VOGEL–FULCHER–TAMMANN AND WLF LAWS: SOLUTION KEY

QUESTION

A relaxation time τ depends on temperature through the Vogel–Fulcher–Tammann (VFT) law.

(a) Derive the Williams–Landel–Ferry (WLF) form of the shift factor.
(b) Show that the WLF form leads back to the VFT law.
(c) Find how the WLF constants change with the reference temperature.
(d) Derive the fragility and express it through the strength parameter D.
(e) Find a function of the slope of log τ that is linear in T.
(f) Apply the results to a permittivity peak whose temperature depends on frequency.
(g) Evaluate three peak temperatures of a model relaxor film.

PREMISES AND CONVENTIONS

P1. The relaxation time is

τ(T) = τ₀ exp[B/(T − T₀)], T > T₀,   (1)

with constants τ₀ > 0, B > 0 and T₀ > 0. Temperatures are absolute, and B and T₀ are both in kelvin.

P2. The symbol ln is the natural logarithm and log is the logarithm to base 10, so log y = ln y/ln 10. In log τ and log f the quantity is first divided by its unit. A change of unit adds a constant, which drops out of differences and derivatives.

P3. T_g is a reference temperature above T₀, and τ_g = τ(T_g). The shift factor is a(T) = τ(T)/τ_g, so that a(T_g) = 1.

P4. The fragility is the slope of log τ against T_g/T, taken at the reference temperature:

m = [d log τ/d(T_g/T)] at T = T_g.   (2)

P5. The strength parameter is D = B/T₀, which is a pure number.

PART (a): FROM VFT TO WLF

Take the logarithm of (1):

log τ(T) = log τ₀ + B/[(T − T₀) ln 10].   (3)

Subtract the same expression at T_g. The term log τ₀ cancels:

log a(T) = (B/ln 10) [1/(T − T₀) − 1/(T_g − T₀)].

Bring the bracket to a common denominator. Its numerator is (T_g − T₀) − (T − T₀) = −(T − T_g), hence

log a(T) = −(B/ln 10) (T − T_g)/[(T_g − T₀)(T − T₀)].

Define

C₂ = T_g − T₀, C₁ = B/(C₂ ln 10).   (4)

Both constants are positive, because T_g > T₀ and B > 0. The remaining denominator is T − T₀ = (T_g − T₀) + (T − T_g) = C₂ + T − T_g. Therefore

log a(T) = −C₁ (T − T_g)/(C₂ + T − T_g).   (5)

This is the WLF law. It holds for every T > T₀, the same range as (1).

The constant C₁ has a direct meaning. Setting T = T_g in (3) gives

log(τ_g/τ₀) = B/(C₂ ln 10) = C₁.   (6)

C₁ is thus the number of decades between τ₀ and the relaxation time at the reference temperature.

PART (b): FROM WLF TO VFT

Now let (5) be the premise, with C₁ > 0, 0 < C₂ < T_g and T > T_g − C₂. Rewrite the fraction by adding and subtracting C₂ in its numerator:

(T − T_g)/(C₂ + T − T_g) = 1 − C₂/(C₂ + T − T_g).

Insert this into (5) and use log a = log τ − log τ_g:

log τ(T) = log τ_g − C₁ + C₁C₂/(T − T_g + C₂).

This has the form of (3). Comparison of the constant term, the pole and the coefficient gives

τ₀ = τ_g 10^(−C₁), T₀ = T_g − C₂, B = C₁C₂ ln 10.   (7)

The condition C₂ < T_g ensures T₀ > 0. The two laws are therefore equivalent: each set of VFT constants with a chosen T_g gives one set (C₁, C₂, τ_g), and (7) inverts that map.

PART (c): CHANGE OF REFERENCE TEMPERATURE

Choose another reference temperature T_r > T₀. The derivation in part (a) used no property of T_g except T_g > T₀, so it can be repeated with T_r:

C₂′ = T_r − T₀ = C₂ + T_r − T_g,
C₁′ = B/(C₂′ ln 10) = C₁C₂/C₂′.   (8)

The product C₁C₂ = B/ln 10 and the difference T_g − C₂ = T₀ keep their values when the reference changes. The individual constants C₁ and C₂ do not, so they must be quoted together with their reference temperature.

PART (d): FRAGILITY

Let u = T_g/T. Then T = T_g/u and dT/du = −T_g/u². At T = T_g we have u = 1 and dT/du = −T_g. The chain rule turns (2) into

m = −T_g [d log τ/dT] at T = T_g.   (9)

Differentiate (3):

d log τ/dT = −B/[(T − T₀)² ln 10].   (10)

At T_g the difference T − T₀ equals C₂. Inserting (10) into (9) and then using (4) gives

m = B T_g/(C₂² ln 10) = C₁T_g/C₂.   (11)

To introduce D, write T_g = T₀ + C₂, so that

m = C₁ (1 + T₀/C₂).

From (4) and B = D T₀ follows C₂ = D T₀/(C₁ ln 10), hence T₀/C₂ = C₁ ln 10/D. The result is

m = C₁ + C₁² ln 10/D.   (12)

Now fix the reference temperature by the convention τ_g = 10^16 τ₀. Equation (6) then gives C₁ = 16, and (4) gives one such temperature, T_g = T₀ + B/(C₁ ln 10). Equation (12) becomes

m = 16 + 16² ln 10/D = 16 + 589.5/D.   (13)

The second term is positive and falls as D grows. A small D therefore means a large fragility. For D → ∞ the fragility tends to C₁. This limit is reached when T₀ → 0 at fixed B, where (1) becomes the Arrhenius law τ = τ₀ exp(B/T).

PART (e): DERIVATIVE LINEARISATION

By (10) the quantity −d log τ/dT is positive for every T > T₀, so its power −1/2 is real. Define

z(T) = [−d log τ/dT]^(−1/2).

Insert (10):

z(T) = {B/[(T − T₀)² ln 10]}^(−1/2) = (T − T₀) √(ln 10/B).   (14)

The positive root of (T − T₀)² is T − T₀, because T > T₀. A plot of z against T is thus a straight line with slope s = √(ln 10/B), and its extension meets z = 0 at T = T₀. The slope gives B = ln 10/s². The unit of z is K^(1/2) and that of s is K^(−1/2). The constant τ₀ has dropped out, since it enters log τ as an additive constant.

The converse also holds. Suppose z = s(T − T₀) with s > 0 for T > T₀. Then

d log τ/dT = −1/[s²(T − T₀)²].

Integration gives log τ = constant + 1/[s²(T − T₀)]. This is (3) with B = ln 10/s² and with the constant equal to log τ₀. A straight line in this plot is therefore equivalent to the VFT law.

The line also contains the fragility. At T_g, (9) and the definition of z give m = T_g/z(T_g)².

PART (f): PEAK TEMPERATURE AND FREQUENCY

P6. The permittivity, recorded against temperature at a fixed frequency f, has its peak at the temperature T_m(f) that satisfies

2πf τ(T_m) = 1.   (15)

Insert (1) and take the natural logarithm:

B/(T_m − T₀) = ln[1/(2πfτ₀)].

The left side is positive, so a solution requires 2πfτ₀ < 1. Under that condition

T_m(f) = T₀ + B/ln[1/(2πfτ₀)].   (16)

A higher f makes the logarithm smaller and T_m larger.

Equation (15) also gives log f = −log τ(T_m) − log 2π. Differentiation yields d log f/dT_m = −d log τ/dT at T = T_m. The linear quantity of part (e) is therefore available from peak data:

z(T_m) = [d log f/dT_m]^(−1/2) = s(T_m − T₀).   (17)

Readings at separate frequencies supply difference quotients in place of derivatives. Let f₁ < f₂ have the peaks T₁ < T₂, and let x_i = T_i − T₀. From (15) and (3),

log(f₂/f₁) = (B/ln 10)(1/x₁ − 1/x₂) = (B/ln 10)(T₂ − T₁)/(x₁x₂).

Define z₁₂ = [(T₂ − T₁)/log(f₂/f₁)]^(1/2). Then

z₁₂ = √(x₁x₂) √(ln 10/B) = s√(x₁x₂).   (18)

The difference quotient thus gives the value of z at T₀ + √(x₁x₂). The geometric mean of two different positive numbers is smaller than their arithmetic mean, so this temperature lies below the midpoint of T₁ and T₂. A point z₁₂ plotted at the midpoint falls below the line (14).

Three readings remove this displacement. With a third pair (f₃, T₃), where f₃ > f₂, form z₁₃ and z₂₃ in the same way. By (18),

z₁₂z₁₃/z₂₃ = s²x₁√(x₂x₃)/[s√(x₂x₃)] = s x₁,
z₁₃z₂₃/z₁₂ = s²x₃√(x₁x₂)/[s√(x₁x₂)] = s x₃.   (19)

These are the values z(T₁) and z(T₃) on the line. Since x₃ − x₁ = T₃ − T₁, the constants follow as

s = [z(T₃) − z(T₁)]/(T₃ − T₁),
T₀ = T₁ − z(T₁)/s,
B = ln 10/s²,
τ₀ = exp[−B/(T₁ − T₀)]/(2πf₁).   (20)

The last line is (15) at the first reading, solved for τ₀.

The WLF form predicts a further peak. Take the peak temperature T_r at a frequency f_r as reference, and let L = log(f/f_r). Equation (15) gives a = f_r/f, so L = −log a. With w = T_m − T_r, (5) reads

L = C₁′w/(C₂′ + w).

Multiply by the denominator and collect w: w(C₁′ − L) = C₂′L. Hence

T_m = T_r + C₂′L/(C₁′ − L).   (21)

The denominator is positive. By (6) and (15), C₁′ = log[1/(2πf_rτ₀)], so C₁′ − L = log[1/(2πfτ₀)], which is positive when 2πfτ₀ < 1.

PART (g): NUMERICAL ILLUSTRATION

A thin-film capacitor has a dielectric layer of a model relaxor with the nominal composition PbMg1/3Nb2/3O3. The three peak temperatures below are made-up readings, and the constants derived from them belong to the model. Premises P1 to P6 are taken to hold.

f₁ = 0.1 kHz: T₁ = 258.8 K
f₂ = 10 kHz: T₂ = 267.2 K
f₃ = 1000 kHz: T₃ = 280.3 K

Step 1. Difference quotients.

z₁₂² = (T₂ − T₁)/log(f₂/f₁) = 4.200 K
z₂₃² = (T₃ − T₂)/log(f₃/f₂) = 6.550 K
z₁₃² = (T₃ − T₁)/log(f₃/f₁) = 5.375 K

Step 2. Points on the line, from (19).

z(T₁) = 1.8565 K^(1/2)
z(T₃) = 2.8952 K^(1/2)

Step 3. VFT constants, from (20).

s = 0.04831 K^(−1/2)
T₀ = 220.4 K
B = 986.4 K
τ₀ = 1.13 × 10⁻¹⁴ s

Equation (16) with these constants returns the readings T₂ and T₃, which were not used in the last line of (20).

Step 4. WLF constants and fragility. The convention τ_g = 10^16 τ₀ sets C₁ = 16. Then

C₂ = B/(C₁ ln 10) = 26.78 K
T_g = T₀ + C₂ = 247.1 K
τ_g = 113 s
D = B/T₀ = 4.476

Equation (13) gives m = 147.7, and C₁T_g/C₂ from (11) gives the same value.

Step 5. Peak at a fourth frequency. Take T₂ as the reference temperature and f = 100 kHz, so that L = log(f/f₂) = 1. From (8),

C₂′ = T₂ − T₀ = 46.83 K
C₁′ = B/(C₂′ ln 10) = 9.149

Equation (21) then gives

T_m = T₂ + C₂′/(C₁′ − 1) = 272.9 K.

The VFT form (16) gives the same peak temperature, as the equivalence of the two laws requires.

The peak temperature T_m is plotted against the frequency f, on a logarithmic frequency axis, from (16) with T₀ = 220.4 K, B = 986.4 K and τ₀ = 1.13 × 10⁻¹⁴ s held fixed. The curve passes through the three readings and through the peak predicted by (21) at 100 kHz. It becomes steeper towards high frequency, so each further decade shifts the peak by a larger amount.

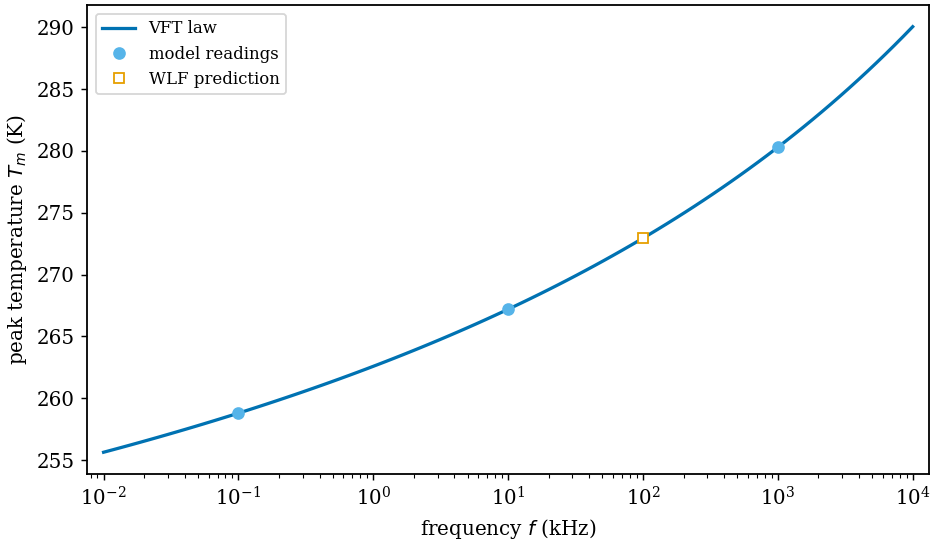

